A second-order correction to an excitation energy can be tested without trusting its value at full coupling. Multiply the electron interaction by a factor $\lambda$, diagonalise exactly, subtract the energy from configuration interaction with singles (CIS), and divide by $\lambda^2$. The intercept at $\lambda=0$ is then the second-order coefficient, and the initial slope is the third-order one. Here this is done for the singlet excitation of HeH⁺ in a two-orbital model, where only three singlet configurations exist: the reference, the single and the double. Only $\lambda=1$ represents the molecule in this basis.

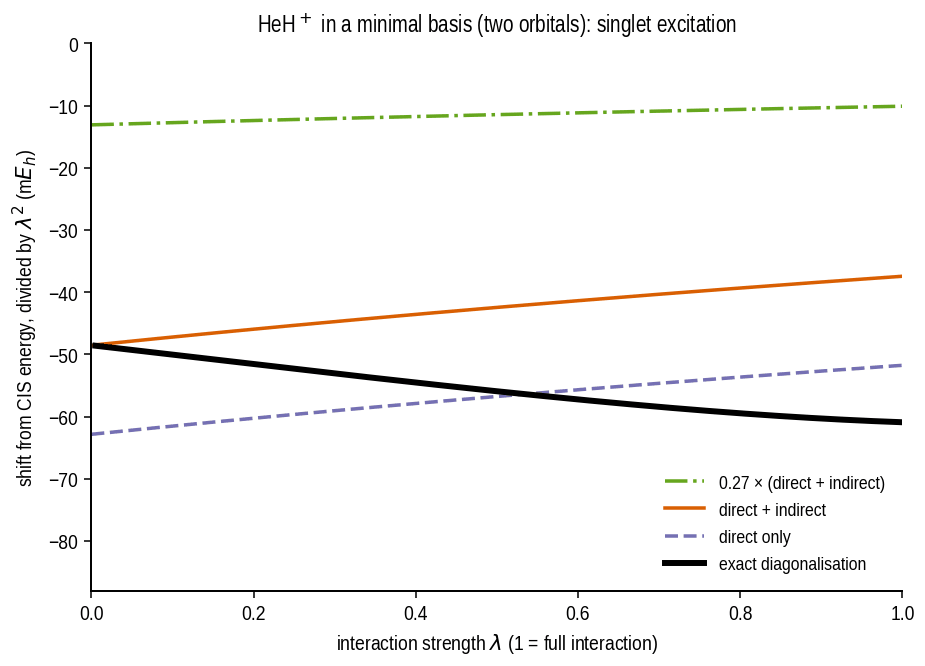

The CIS(D) correction has two parts. The direct term lowers the excited state by mixing in the double. The indirect term is positive: it is the ground-state correlation that the excitation blocks. Its size is the constant vertical distance between the dashed and the orange curve, about 14 m$E_h$. At the left edge, see which approximation meets the black curve. That meeting point is what "correct through second order" means. It tests the sum of the two terms: with the direct term at the full weight that perturbation theory gives it, the intercept is right only if the whole indirect term is added.

Now follow the curves to the right edge. The approximation that ends nearest to the exact result is not the one that started with it. Leaving out a positive term has made up for part of a missing negative contribution of higher order. The dashed curve even crosses the black one on the way, but agreement there depends on the value of $\lambda$ and confirms no coefficient.

The missing contribution can be traced to an energy denominator. CIS(D) places the double at its orbital-energy gap, 3.08 $E_h$, but measures it from the CIS energy, $1.54-0.33\lambda$ $E_h$. Its denominator, $1.54+0.33\lambda$, grows with $\lambda$, so the orange curve rises. In the full matrix the interaction also lowers the double, to $3.08-0.79\lambda$, and the separation becomes $1.54-0.46\lambda$. It shrinks. With a squared single–double coupling of $0.0968\,\lambda^2$ $E_h^2$, this gives the exact curve an initial slope of

$$-\frac{0.0968\times0.46}{1.54^2}\,E_h\approx-19\ \text{m}E_h$$

per unit $\lambda$. The same lowering of the double strengthens the ground-state correlation and adds about $+4$ m$E_h$. The sum, $-15$ m$E_h$, can be checked against the first stretch of the black curve.

The remaining setting is a scale factor. Multiplying the whole correction by 0.27, the value used in the double-hybrid functional B2PLYP, gives the green curve. It moves the intercept as well as the rest, so it gives up second-order correctness for this Hamiltonian. In a double hybrid, the density functional is meant to supply the other part of the correlation, and no functional is present here. The green curve therefore shows what scaling does to the perturbation series, and does not measure the accuracy of B2PLYP.